One dopant atom in a shrinking melt: the well-mixed freezing profile

A surface layer is melted by a laser pulse to a maximum depth d and then freezes from the bottom up. The dopant that the solid does not accept stays in the remaining liquid, so the last part to freeze, at the surface, has a different concentration from the first. If diffusion keeps the liquid uniform, the frozen profile is

C_S(x) = k C0 (1 − x/d)^(k−1).

Here x is measured from the maximum melt depth toward the surface, C0 is the uniform initial concentration in the melt, and k is the concentration ratio of solid to liquid at the interface. A model with one atom and two states gives this law in closed form.

Premises and model system

The interface is flat and moves at constant speed V. Solid and liquid have equal density. The dopant does not diffuse in the solid and does not leave through the surface. The ratio k is a positive constant at the chosen V. The liquid thickness at any moment is L = d − x, where x = Vt.

The numbers describe a model of an arsenic-doped silicon contact layer with d = 20 nm, V = 0.1 m/s and C0 = 10²⁰ cm⁻³. Two parameters are assumed: k = 0.35, and a diffusivity in the liquid of D = 3 × 10⁻⁴ cm²/s. All results below that use them belong to this model.

Step 1: one atom, two states

Follow a single dopant atom. It is either in the liquid or in the solid, and it starts in the liquid. Good mixing means that, as long as the atom is in the liquid, it is equally likely to be at any height. Its probability density there is 1/L.

Let the interface advance by a small distance dx. If solid and liquid took up the dopant equally, the new slice would hold the atom with probability dx/L. By the definition of k, the solid slice holds k times as much. The capture probability is therefore k dx/L.

Let S be the probability that the atom is still in the liquid. Then

dS/dx = −k S/(d − x), with S = 1 at x = 0.

The new variable s = ln(d/L) removes the changing coefficient, because ds = dx/L. With the column vector P = (liquid, solid), the model becomes

dP/ds = K P, K = [[−k, 0], [k, 0]].

Each column of K sums to zero, so the total probability stays 1. The eigenvalues are −k and 0, and the solution is

liquid: S = exp(−ks) = (L/d)^k
solid: 1 − S = 1 − (L/d)^k.

Step 2: from the atom to the profile

The probability density for the atom's final position is the capture rate per unit distance:

p(x) = k S/(d − x) = (k/d)(1 − x/d)^(k−1).

Its integral from x = 0 to x = d is 1, since S falls from 1 to 0. For k < 1 the density grows without bound at the surface, but its integral stays finite because k > 0.

A melt of concentration C0 contains C0 d atoms per unit area. If each atom follows the same rule, the mean concentration in the solid is C0 d p(x), which is

C_S(x) = k C0 (1 − x/d)^(k−1).

Step 3: comparison with the general mass balance

The general derivation uses concentrations in place of an atom. The liquid holds L C_L atoms per unit area. When L changes by dL, this amount changes by k C_L dL, so

d(L C_L)/dL = k C_L, which gives L dC_L/dL = (k − 1) C_L.

With C_L = C0 at L = d, the solution is C_L = C0 (L/d)^(k−1). Multiplication by k gives the same C_S(x) as the one-atom model, for every x from 0 up to, but not including, d. The two are linked by L C_L = C0 d S: the remaining dopant dose is the initial dose times the survival probability of one atom.

At fixed k, neither V nor D appears in the profile. Speed and diffusivity enter through the mixing condition, which Step 6 derives.

Step 4: four layers with numbers

Divide the melt into four layers of equal thickness and let them freeze in turn. When m layers are still liquid, the probability that the next one captures the atom follows from S:

q_m = 1 − ((m − 1)/m)^k.

The linear estimate k/m does not serve for a whole layer, because the liquid concentration changes while the layer freezes. For m = 1 and k < 1 it would leave a probability 1 − k with no liquid to hold it. The formula for q_m gives q_1 = 1, so the last layer takes up whatever remains.

The probability of ending in a given layer is the difference between the values of S at its two faces. Multiplied by 4, it gives the mean concentration of the layer in units of C0. The table compares this mean with the profile formula evaluated at the middle of the layer. Depth is counted from the surface.

Depth (nm) | Share of atoms | Mean C_S/C0 | C_S/C0 at middle
15.0 to 20.0 | 0.0958 | 0.383 | 0.382
10.0 to 15.0 | 0.120 | 0.479 | 0.475
5.0 to 10.0 | 0.169 | 0.676 | 0.662
0 to 5.0 | 0.616 | 2.46 | 1.35

More than half of the atoms end in the top quarter. The shares sum to 1. The middle values, by contrast, account for a fraction 0.718 of the dose when each is multiplied by the layer thickness. A process or device grid should therefore receive layer averages computed from S. For a layer between liquid thicknesses L1 > L2, the average is

C0 d [(L1/d)^k − (L2/d)^k]/(L1 − L2).

The concentration in the solid, C_S/C0, is plotted against depth from the surface for k = 0.35 and d = 20 nm, both as the continuous profile and as the averages of the four layers. In the three deeper layers the profile stays near the averages. In the top layer it rises from well below the average to far above it near the surface.

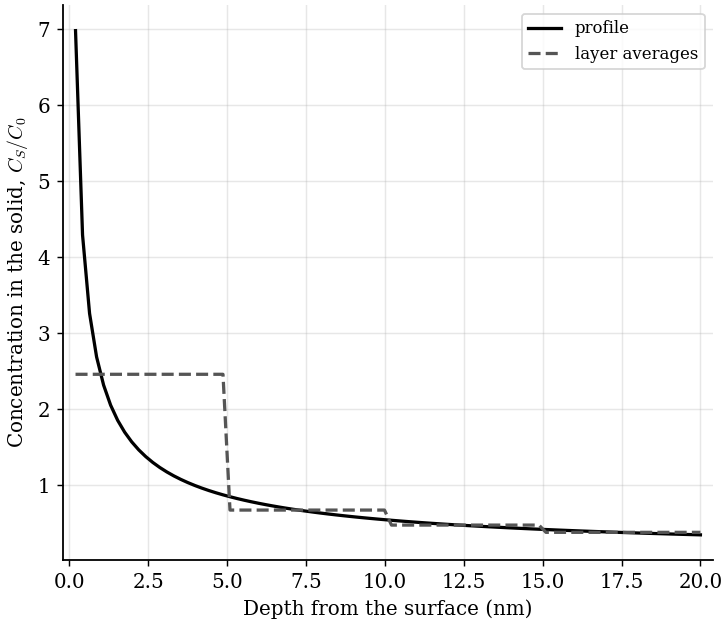

Step 5: the surface region

The first solid to form has C_S = k C0 = 3.50 × 10¹⁹ cm⁻³. The solid reaches the initial melt concentration C0 when k (L/d)^(k−1) = 1, at the liquid thickness

L* = d k^(1/(1−k)) = 3.98 nm (k not equal to 1).

For k < 1, the solid deeper than L* holds less than C0 and the solid above it holds more.

Now take the top 1 nm. The share of atoms that ends there is S at L = 1 nm, which is 0.350. The mean concentration in this layer is C0 (L/d)^(k−1) = 7.01 × 10²⁰ cm⁻³. This is also the liquid concentration at the moment when 1 nm of liquid remains, because that liquid freezes without losing any dopant.

The one-atom model also gives the spread between small contacts. Consider a melt column of 20 nm by 20 nm that no atom enters or leaves through its sides, and let it hold a fixed number N = C0 d × area = 800 of independently moving atoms. Each ends in the top layer with probability S, so the count there is binomial:

mean = N S = 280
standard deviation = √(N S (1 − S)) = 13.5.

The profile C_S(x) gives the mean. The standard deviation comes from treating the dopant as separate atoms.

Step 6: when is the liquid well mixed?

Let z be the distance from the surface into the liquid, with the interface at z = L. The surface passes no dopant, so ∂C/∂z = 0 at z = 0. At the interface the solid rejects (1 − k) V C atoms per unit area and time, and diffusion must carry them into the liquid:

D ∂C/∂z = (1 − k) V C at z = L.

To lowest order in VL/D the liquid is uniform, and its concentration changes at the rate (1 − k) V C_L/L. Put this rate into the diffusion equation ∂C/∂t = D ∂²C/∂z² and integrate twice. With C_L now denoting the mean over the liquid, the result is

C(z) = C_L {1 + (1 − k) V (z² − L²/3)/(2DL)}.

At the interface this becomes

C(L) = C_L {1 + (1 − k) VL/(3D)}.

The departure from uniformity is thus proportional to VL/D. It is largest at the start, where L = d, which gives the mixing condition Vd/D ≪ 1. In the model, Vd/D = 0.0667, and the interface concentration exceeds the mean by at most 1.44% to this order.

The melt starts uniform, so the parabola needs time to form. In a liquid of thickness d with closed faces, the slowest non-uniform pattern, cos(πz/d), decays with the time constant d²/(π²D) = 1.35 ns. Complete freezing takes d/V = 200 ns. During one such time constant the interface moves 0.135 nm.

The interface excess raises the capture rate by the same factor. Integrating the corrected rate gives, to first order in Vd/D,

S = (L/d)^k exp{−k(1 − k) V(d − L)/(3D)}.

The start-up stage changes ln S at second order: it alters the capture rate by a relative amount of order Vd/D over a distance of order d × Vd/D. For the top 1 nm of the model, the first-order correction lowers the share of atoms by 0.479%.

Practice

Problem 1. In a made-up reading, a fraction 0.55 of the dopant dose lies in the top 5.0 nm of a layer melted to 20 nm. Find k under the premises above.

Solution. The fraction equals S at L = d/4, so k = ln S/ln(L/d) = 0.431.

Problem 2. With the assumed k and D and the same V, how deep may the melt be if the interface concentration is to exceed the mean by at most 5%? Use the first-order formula.

Solution. Set (1 − k)Vd/(3D) equal to the permitted excess. This gives d = 3D × excess/[(1 − k)V] = 69.2 nm.

Summary of the calculation

For a layer average, a surface dose or a fit of k, start from S = (L/d)^k, the share of the dose still in the liquid. Its decrease per unit distance of interface travel, multiplied by C0 d, is the profile k C0 (1 − x/d)^(k−1). Check (1 − k)Vd/(3D) to find the first-order departure from uniform mixing.